Fokker–Planck equation with quantum drift

Conventions and premises

R is a point of d-dimensional real space in mass-weighted Cartesian coordinates, and ħ = 1 in Problems 1 to 7. Integrals without limits run over all space. The Hamiltonian is H = −½∇² + V(R) with real V. A trial function Ψ defines the local energy

E_L(R) = (HΨ)/Ψ = V − ∇²Ψ/(2Ψ).   (1)

A walker moves according to the Itô equation

dR = v(R) dt + dW.   (2)

The increments dW are Gaussian and independent of the past, with ⟨dW_i⟩ = 0 and ⟨dW_i dW_j⟩ = 2D δ_ij dt, where D = ½. The variable t is the time of this walk. The probability density of the walker is f(R,t), with ∫f dR = 1.

P1. Ψ is real, smooth and nodeless, with ∫Ψ² dR = 1. Its sign is chosen so that Ψ = |Ψ| > 0.

P2. The drift v is smooth, and the walker does not reach infinity in finite time. Densities and observables are such that the integrals below converge and surface terms vanish.

P3. From Problem 4 on, H − E_L is self-adjoint with a purely discrete spectrum, so that it has a complete orthonormal set of real eigenfunctions.

Problem 1. From the random step to the density

For a general drift v, find the equation obeyed by f and write it as a continuity equation.

Solution. Take a smooth test function g(R) and expand its change over one step:

dg = ∇g·dR + ½ Σ_ij (∂_i∂_j g) dR_i dR_j.

At given R and to first order in dt, ⟨dR⟩ = v dt and ⟨dR_i dR_j⟩ = δ_ij dt. Averaging over the step and then over R gives

d⟨g⟩/dt = ∫f Gg dR,   G = ½∇² + v·∇.   (3)

G is the generator acting on observables. The left side of (3) equals ∫g (∂f/∂t) dR. On the right, integrate the diffusion term by parts twice and the drift term once:

∫f Gg dR = ∫g [½∇²f − ∇·(vf)] dR.

Since g is arbitrary, f obeys the Fokker–Planck equation

∂f/∂t = Lf = ½∇²f − ∇·(vf) = −∇·J,   J = vf − ½∇f.   (4)

L, the adjoint of G, is the generator acting on densities. J is the probability current. The integral of ∇·J vanishes by P2, so the normalisation of f is conserved.

Problem 2. The quantum drift

(a) Find the drift for which f = Ψ² carries no current.
(b) Show that with this drift Ψ² is the unique stationary density allowed by P2.
(c) Does stationarity of Ψ², without the condition on the current, fix the drift?

Solution. (a) Put f = Ψ² in (4):

J = vΨ² − Ψ∇Ψ = Ψ² (v − ∇Ψ/Ψ).

Since Ψ > 0, this vanishes everywhere if and only if

v = ∇Ψ/Ψ = ∇ ln|Ψ|.   (5)

This is the quantum drift. With J = 0, equation (4) gives LΨ² = 0, so Ψ² is stationary. A constant factor in Ψ drops out of (5), so the walk can be run without knowing the normalisation.

(b) With the drift (5), the current of any density is

J = f∇Ψ/Ψ − ½∇f = −½Ψ² ∇(f/Ψ²).   (6)

Set u = f/Ψ² and measure the distance from Ψ² by

χ²(t) = ∫Ψ² (u − 1)² dR.   (7)

Differentiate, insert (4), integrate by parts and use (6):

dχ²/dt = −2∫(u − 1) ∇·J dR = 2∫∇u·J dR = −∫Ψ² |∇u|² dR ≤ 0.

For a stationary density the left side is zero, so ∇u = 0. Normalisation then gives u = 1, that is f = Ψ².

(c) No. Add to (5) a field w with ∇·(Ψ²w) = 0. The current of Ψ² becomes J = Ψ²w, which has no divergence, so Ψ² stays stationary. An example in the plane is Ψ ∝ exp[−(x² + y²)/2] with w = (−y, x), for which the current circulates about the origin. The condition J = 0 removes this freedom. From here on v is the drift (5).

Problem 3. The similarity transformation

(a) Show that L and G are both similar to −(H − E_L).
(b) Find the term that must be added to (4) for f/Ψ to obey the Schrödinger equation in imaginary time.

Solution. (a) Write f = Ψφ. By (6),

J = −½Ψ² ∇(φ/Ψ) = −½(Ψ∇φ − φ∇Ψ).

In the divergence the two terms ∇Ψ·∇φ cancel:

L(Ψφ) = ½(Ψ∇²φ − φ∇²Ψ) = −Ψ [−½∇² + ∇²Ψ/(2Ψ)] φ.

By (1), ∇²Ψ/(2Ψ) = V − E_L. The operator in the bracket is therefore

K = H − E_L(R) = −½∇² + U,   U = ∇²Ψ/(2Ψ) = ½(|v|² + ∇·v).   (8)

The last form follows from ∇·v = ∇²Ψ/Ψ − |v|².

For the generator (3), note that Gg = ∇·(Ψ²∇g)/(2Ψ²). With g = φ/Ψ the same divergence appears, and G(φ/Ψ) = −(Kφ)/Ψ. Hence

L = −Ψ (H − E_L) Ψ⁻¹,   G = −Ψ⁻¹ (H − E_L) Ψ.   (9)

Here Ψ and Ψ⁻¹ act by multiplication. The potential V cancels in K, in agreement with the fact that (2) and (5) are built from Ψ without reference to V.

(b) Let φ obey −∂φ/∂t = (H − E_ref)φ with a constant E_ref. Split H − E_ref = K + (E_L − E_ref), multiply by Ψ and use (9):

∂f/∂t = Lf − (E_L − E_ref) f.   (10)

This is the importance-sampled equation of diffusion Monte Carlo. Its last term changes the weight of a walker at the rate −(E_L − E_ref), so its solution need not stay normalised. The walk (2) is equation (10) without that term.

Problem 4. Relaxation and detailed balance

(a) Show that K has no negative eigenvalue and that its zero eigenvalue is simple.
(b) Solve (4) by an eigenfunction expansion and bound χ²(t).
(c) Find the transition density and show that it obeys detailed balance.

Solution. (a) Define the vector operator A = ∇ − v, with adjoint A† = −∇ − v. Then

A†·Aφ = −∇²φ + ∇·(vφ) − v·∇φ + |v|²φ = −∇²φ + (∇·v + |v|²)φ.

Comparison with (8) gives K = ½A†·A. Also Aφ = Ψ∇(φ/Ψ), so for real φ

∫φ Kφ dR = ½∫Ψ² |∇(φ/Ψ)|² dR ≥ 0.   (11)

Equality holds if and only if φ/Ψ is constant. By P3 the solutions of Kφ_n = λ_n φ_n can thus be ordered as

0 = λ_0 < λ_1 ≤ λ_2 ≤ …,   φ_0 = Ψ.

(b) By (9), Ψφ_n is an eigenfunction of L and φ_n/Ψ is an eigenfunction of G, both with eigenvalue −λ_n. Expand f(R,0)/Ψ in the φ_n. Each term decays separately:

f(R,t) = Ψ(R) Σ_n c_n φ_n(R) exp(−λ_n t),   c_n = ∫φ_n f(R,0)/Ψ dR.   (12)

Normalisation gives c_0 = 1, so the term n = 0 is Ψ². The λ_n with n ≥ 1 are the relaxation rates. Insert (12) in (7) and use orthonormality:

χ²(t) = Σ_(n≥1) c_n² exp(−2λ_n t) ≤ χ²(0) exp(−2λ_1 t).

Every initial density with finite χ² therefore converges to Ψ², and the distance χ falls at least as fast as exp(−λ_1 t).

(c) The density of arriving at R′ a time t after leaving R is the kernel of exp(tL) = Ψ exp(−tK) Ψ⁻¹:

p(R′,t|R) = [Ψ(R′)/Ψ(R)] Σ_n φ_n(R′) φ_n(R) exp(−λ_n t).   (13)

Multiplication by Ψ(R)² makes the right side symmetric in R and R′. Hence

Ψ(R)² p(R′,t|R) = Ψ(R′)² p(R,t|R′),

which is detailed balance with respect to Ψ².

Problem 5. Rates, gaps and correlations

(a) Let the nodeless Ψ be an eigenfunction of H. Find the relaxation rates.
(b) For any Ψ allowed by the premises, find the autocorrelation function of an observable B(R) in the stationary walk.
(c) Find the variance of the average of B over a walk of length T.

Solution. (a) If HΨ = EΨ, then E_L = E at every R and K = H − E. By Problem 4, K has no negative eigenvalue and a simple zero eigenvalue. So E is the lowest eigenvalue E_0 of H, and Ψ is the nondegenerate ground state. The φ_n are the eigenfunctions of H, and

λ_n = E_n − E_0.   (14)

The relaxation rates are the excitation gaps. With E_ref = E_0 the last term of (10) vanishes, so the walk without weights carries out the propagation in imaginary time.

If Ψ is not an eigenfunction of H, then E_L varies with R. By (8) the rates are then the gaps of −½∇² + U, the Hamiltonian whose ground state is Ψ.

(b) In the stationary walk the pair R(0), R(t) has the joint density Ψ(R)² p(R′,t|R). Multiply by B(R)B(R′), insert (13) and integrate over both points:

⟨B(0)B(t)⟩ = Σ_n b_n² exp(−λ_n t),   b_n = ∫φ_n B Ψ dR.

Since b_0 = ⟨B⟩, subtracting ⟨B⟩² removes the term n = 0:

C_B(t) = Σ_(n≥1) b_n² exp(−λ_n t),   t ≥ 0.   (15)

C_B(0) is the variance of B. Under the premise of (a), b_n is the matrix element of B between the ground state and state n. A gap appears in C_B if and only if B connects the ground state to that level.

(c) Let B_T = (1/T)∫₀ᵀ B dt. Its variance is a double time integral of C_B, which reduces to

Var B_T = (2/T²) ∫₀ᵀ (T − t) C_B(t) dt
= Σ_(n≥1) [2b_n²/(λ_n T)] {1 − [1 − exp(−λ_n T)]/(λ_n T)}.

Each brace differs from 1 by less than 1/(λ_1 T). For λ_1 T ≫ 1, therefore,

Var B_T ≈ 2 C_B(0) t_B/T,   t_B = [Σ_(n≥1) b_n²/λ_n] / [Σ_(n≥1) b_n²].   (16)

The correlation time t_B is a weighted mean of the times 1/λ_n, so t_B ≤ 1/λ_1.

Problem 6. Oscillator with a Gaussian trial function

Take H = −½ d²/dq² + ½ω²q² and Ψ = (γ/π)^(1/4) exp(−γq²/2), with ω > 0 and γ > 0.

(a) Find the drift, the local energy and the rates.
(b) Solve the walk directly and compare.
(c) Find the mean, the variance and the correlation time of E_L.

Solution. (a) Here Ψ′/Ψ = −γq and Ψ″/Ψ = γ²q² − γ, so

v = −γq,   E_L = γ/2 + ½(ω² − γ²)q².   (17)

The stationary density Ψ² is a Gaussian of variance σ² = 1/(2γ). From (8),

K = −½ d²/dq² + ½γ²q² − γ/2.

This is an oscillator of frequency γ with its zero-point energy removed. P3 holds, and

λ_n = nγ,   φ_n/Ψ ∝ h_n(√γ q),   n = 0, 1, 2, …   (18)

The h_n(y) are the Hermite polynomials, which obey h_n″ − 2y h_n′ + 2n h_n = 0. With y = √γ q, that equation reads G h_n = −nγ h_n, as (9) requires. For γ = ω the local energy is the constant ω/2, and the rates nω are the gaps of H, as in (14).

(b) The walk dq = −γq dt + dW is an Ornstein–Uhlenbeck process. The integrating factor exp(γt) gives, for a start at q_0,

q(t) = q_0 exp(−γt) + ∫₀ᵗ exp[−γ(t − t′)] dW(t′).

This is linear in Gaussian increments, so q(t) is Gaussian. The variances of the independent increments add:

⟨q(t)⟩ = q_0 exp(−γt),   Var q(t) = σ² [1 − exp(−2γt)].   (19)

The mean relaxes at the rate λ_1 and the variance at the rate λ_2. The density tends to Ψ².

(c) In the stationary state ⟨q²⟩ = σ² and ⟨q⁴⟩ = 3σ⁴, so q² has the variance 2σ⁴. From (17), the variational energy E_V = ⟨E_L⟩ and the variance of E_L are

E_V = (γ + ω²/γ)/4,   Var E_L = (ω² − γ²)²/(8γ²).   (20)

Now q is proportional to h_1, and q² − σ² is proportional to h_2. In each case a single term of (15) survives:

C_q(t) = σ² exp(−γt),   C_E(t) = (Var E_L) exp(−2γt).   (21)

Here C_E belongs to B = E_L. For γ ≠ ω its correlation time is t_E = 1/(2γ). For γ = ω the local energy does not fluctuate.

Problem 7. A finite time step

Replace the walk of Problem 6 by the Euler rule

q_(j+1) = (1 − γΔt) q_j + √Δt ξ_j,

with independent standard normal numbers ξ_j, no acceptance step, and 0 < γΔt < 1. Find the decay rate of the mean, the stationary variance and the shift of the mean local energy.

Solution. Each step multiplies the mean by 1 − γΔt. The decay rate is therefore

γ_Δ = −ln(1 − γΔt)/Δt = γ (1 + γΔt/2 + …).

Each step multiplies the variance by (1 − γΔt)² and adds Δt. The factor is below 1, so the variance converges to the fixed point

s² = Δt/[1 − (1 − γΔt)²] = σ²/(1 − γΔt/2).

By (17), the mean local energy is shifted from E_V by

ΔE = ½(ω² − γ²)(s² − σ²) = (ω² − γ²) Δt/[4(2 − γΔt)].   (22)

As Δt → 0, the rate tends to γ and the variance to σ². For γ = ω the shift ΔE vanishes at every allowed step, although s² exceeds σ².

Problem 8. Harmonic vibration of N₂: the ground-state walk

Model N₂ as two atoms of mass m = 14 amu joined by a harmonic spring with an assumed force constant k = 2300 N/m. Keep one coordinate, the displacement x of the bond length from equilibrium, and let it range over the whole real line. All numbers below belong to this model.

(a) Restore ħ and the mass in the walk.
(b) With the ground state as Ψ, find the stationary width and the first three relaxation rates.
(c) All walkers start at x_0 = 10 pm. When has their mean fallen to a fraction ε = 0.01 of the stationary width?

Solution. (a) The reduced mass is μ = m/2 = 7 amu, and

H = −(ħ²/2μ) d²/dx² + ½kx²,   ω = √(k/μ).

Substitute q = x√(μ/ħ). Then H/ħ = −½ d²/dq² + ½ω²q², the operator of Problem 6. The earlier results carry over with t in seconds and every energy divided by ħ. Multiplying (2) by √(ħ/μ) gives

dx = (ħ/μ) (d ln Ψ/dx) dt + √(ħ/μ) dW.

The diffusion constant in x is D_x = ħ/(2μ) = 4.54 pm²/fs. Equation (14) becomes λ_n = (E_n − E_0)/ħ.

(b) The model has ω = 4.45 × 10¹⁴ s⁻¹. The vibrational quantum is ħω = 0.293 eV, or ω/(2πc) = 2360 cm⁻¹ with c the speed of light. The ground state is Ψ ∝ exp[−μωx²/(2ħ)], so the walk is

dx = −ωx dt + √(ħ/μ) dW.

The local energy is constant, E_L = E_0 = ħω/2 = 0.146 eV. The stationary density Ψ² has the standard deviation

σ_x = √[ħ/(2μω)] = 3.19 pm.

Its drift current is −ωxΨ², and its diffusion current is −D_x dΨ²/dx = (D_x/σ_x²) xΨ². Since D_x/σ_x² = ω, they cancel at every x.

The rates are λ_n = nω:

n = 1: gap 0.293 eV, rate 0.445 fs⁻¹, relaxation time 2.25 fs
n = 2: gap 0.586 eV, rate 0.890 fs⁻¹, relaxation time 1.12 fs
n = 3: gap 0.878 eV, rate 1.33 fs⁻¹, relaxation time 0.749 fs

By (21), C_x(t) = σ_x² exp(−ωt). The slope of ln C_x against t, multiplied by −ħ, is the vibrational quantum.

(c) By (19) the mean is x_0 exp(−ωt). It equals εσ_x at

t_eq = (1/ω) ln[x_0/(εσ_x)] = 12.9 fs.

The variance relaxes at twice the rate. At t_eq it falls short of σ_x² by the fraction exp(−2ωt_eq) = 1.0 × 10⁻⁵.

Problem 9. Harmonic vibration of N₂: a trial function that is too narrow

In the same model take Ψ ∝ exp[−μγx²/(2ħ)] with γ = ηω and η = 1.2.

(a) Find the stationary width and the variational energy.
(b) Find the length of continuous walk that gives a standard error δE = 0.1 meV in the energy, and the Euler step at which |ΔE| equals δE.
(c) Compare the slowest relaxation rate with the first gap.

Solution. (a) The walk still has the stationary density Ψ² with zero current. Its width is σ_x/√η = 2.92 pm. From (20),

E_V = ħω(η + 1/η)/4,   E_V − E_0 = ħω(η − 1)²/(4η) = 2.44 meV.

(b) By (20) and (21), the local energy has the standard deviation

σ_E = ħω|η² − 1|/(√8 η) = 38.0 meV

and the correlation time t_E = 1/(2γ) = 0.937 fs. Equation (16) requires

T = 2σ_E² t_E/δE² = 270 ps.

The relative error of (16) at this length is bounded by 1/(γT) = 6.9 × 10⁻⁶.

Since γ > ω, the shift (22) is negative. Restore ħ and set ħ(γ² − ω²)Δt = 4δE(2 − γΔt). This gives

Δt = 8δE/[ħ(γ² − ω²) + 4γ δE] = 0.0139 fs.

Then γΔt = 0.00742, within the range of Problem 7. A walk of length T takes 1.9 × 10⁷ such steps.

(c) By (18) the slowest rate is λ_1 = γ = 0.534 fs⁻¹. Thus ħλ_1 = 0.351 eV, while the gap of H is E_1 − E_0 = 0.293 eV. The relative excess of ħλ_1 over the gap is η − 1 = 20 %. The relative excess of E_V over E_0 is (η − 1)²/(2η) = 1.7 %. The rate deviates in first order in η − 1 and the energy in second order. At η = 1 both deviations vanish: E_L is constant, and the walk relaxes at the rates (E_n − E_0)/ħ = nω.

The relative excess of ħλ_1 over the gap is compared with that of E_V over E_0 in the figure, where η varies at fixed ω and the vertical line marks η = 1.2. The deviation of the rate is a straight line that changes sign at η = 1, while that of the energy only touches zero there and is never negative. A trial function that gives a good variational energy can therefore give a much poorer estimate of the gap through its relaxation rate.

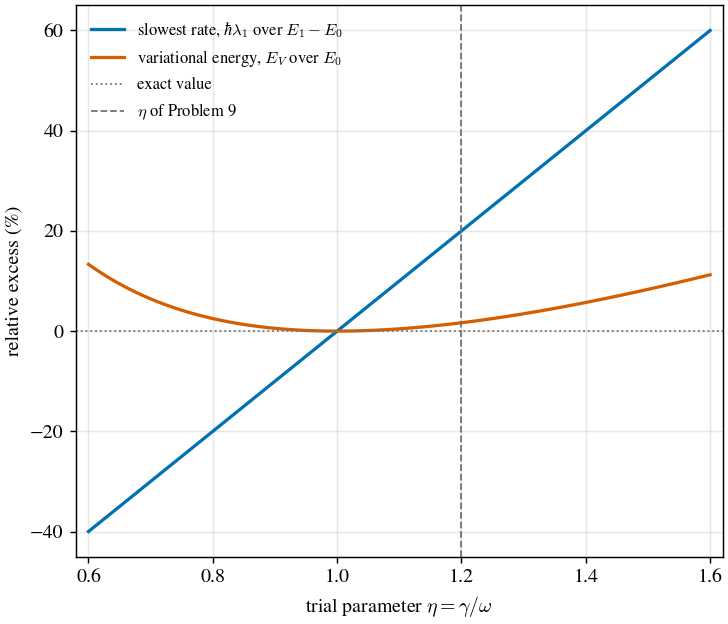

